Question: Which retained fraction belongs to indium at a moving step?

I am modelling the slow growth of InGaN wells for a violet laser on a miscut surface. An indium atom at a step edge escapes at rate q until the step advances by one lattice spacing b. With growth rate R and miscut m, I find a wait of b tan(m)/R and hence a retained fraction exp[−q b tan(m)/R]. A colleague has 1/[1 + q b tan(m)/R]. Which is right? And why should a larger miscut lower the indium content x, when it supplies more steps?

Answer:

Both formulas follow from the same mean wait. Yours assumes that the step advances at regular intervals; your colleague's assumes that it advances at random, with a constant rate. A model with three states gives the second formula exactly. In both, a larger miscut lowers x, because each step then moves more slowly.

1. Step speed

Let R be measured along the terrace normal, and let the steps have height h. The terrace width is w = h/tan(m). At step speed v, one step passes a given point every w/v, and each passage adds a height h. Therefore

R = h v/w = v tan(m), so v = R/tan(m).

At fixed R, more steps means slower steps. The mean time for an advance by b is

τ = b/v = b tan(m)/R.

2. The three-state model

Follow one edge site that has just received an indium atom. Its states are:

I: indium, still exposed at the edge
B: indium, buried by the next advance
G: indium lost, site taken by gallium

The premises are these. Advances by b occur at random with constant rate k = 1/τ, whichever atom is on the site. Exposed indium escapes at constant rate q. Gallium fills the vacated site at once and stays, and buried indium stays too.

Writing I, B and G for the probabilities of the states, we have

dI/dt = −(k + q) I
dB/dt = k I
dG/dt = q I

with I = 1 and B = G = 0 at t = 0. The solution is

I(t) = exp[−(k + q)t]
B(t) = [k/(k + q)] {1 − exp[−(k + q)t]}
G(t) = [q/(k + q)] {1 − exp[−(k + q)t]}

The three add up to 1 at every t. As t → ∞, the retained fraction is

r = B(∞) = k/(k + q) = 1/(1 + u), with u = qτ = q b tan(m)/R.

This is your colleague's formula. If a fraction f of the edge sites first receives indium and the rest receive gallium, the composition is x = f r.

3. Numbers

Take a model well grown at R = 0.02 nm/s, with assumed values b = 0.3 nm, q = 4 s⁻¹ and f = 0.12. Compare two miscuts, with f, q, b and R held fixed:

m = 0.3°
v = 3.82 nm/s, τ = 0.0785 s, u = 0.314
r = 0.761, x = 0.0913

m = 0.6°
v = 1.91 nm/s, τ = 0.157 s, u = 0.628
r = 0.614, x = 0.0737

The larger miscut lowers x by 0.0176 in this model.

4. Comparison with a general step clock

Now let the wait be τs, where s ≥ 0 is a random number with mean 1 and a distribution that does not depend on m or R. An indium atom survives a wait τs with probability exp(−us), so

r(u) = ⟨exp(−us)⟩,

where the brackets average over s. Two choices recover the two formulas:

Random advances, with density exp(−s): r = 1/(1 + u)
Regular advances, with s = 1: r = exp(−u)

For regular advances the two miscuts above give r = 0.730 and r = 0.533. These lie below the three-state values, as they must, since exp(u) > 1 + u for u > 0. For small u the two formulas agree through first order, and their difference begins with u²/2.

The comparison of random with regular advances is plotted as r against the miscut m, with R = 0.02 nm/s, b = 0.3 nm and q = 4 s⁻¹ held fixed. Both curves fall as m grows; they start together and then separate, with regular advances retaining less indium. The vertical lines mark the two miscuts of the model well.

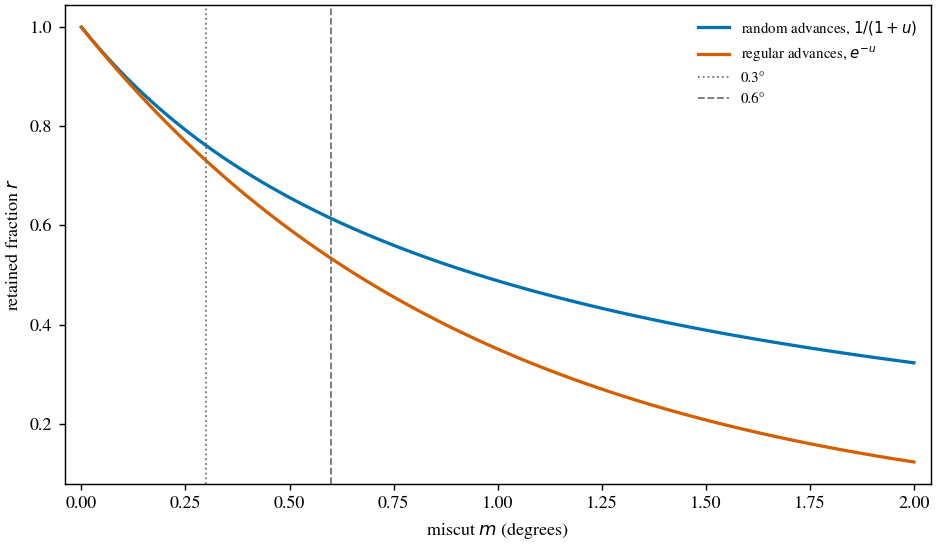

The direction of the miscut effect is common to all these clocks:

dr/du = −⟨s exp(−us)⟩ < 0.

Since u is proportional to tan(m), r falls as m rises between 0 and 90°. For the three-state model, with m in radians, the slope is

dx/dm = −f (q b/R) / {cos²(m) [1 + q b tan(m)/R]²}.

5. What slow growth does

Growth rate and miscut enter r through the ratio tan(m)/R. Halving R therefore has the same effect on r as doubling tan(m): both double the exposure time. To keep x unchanged when going from 0.3° to 0.6°, with f, q and b fixed, R must rise in proportion to tan(m). In the model well that means going from 0.02 nm/s to 0.0400 nm/s.

So use 1/(1 + u) if your steps advance at random with a constant rate, and exp(−u) if they advance at regular intervals.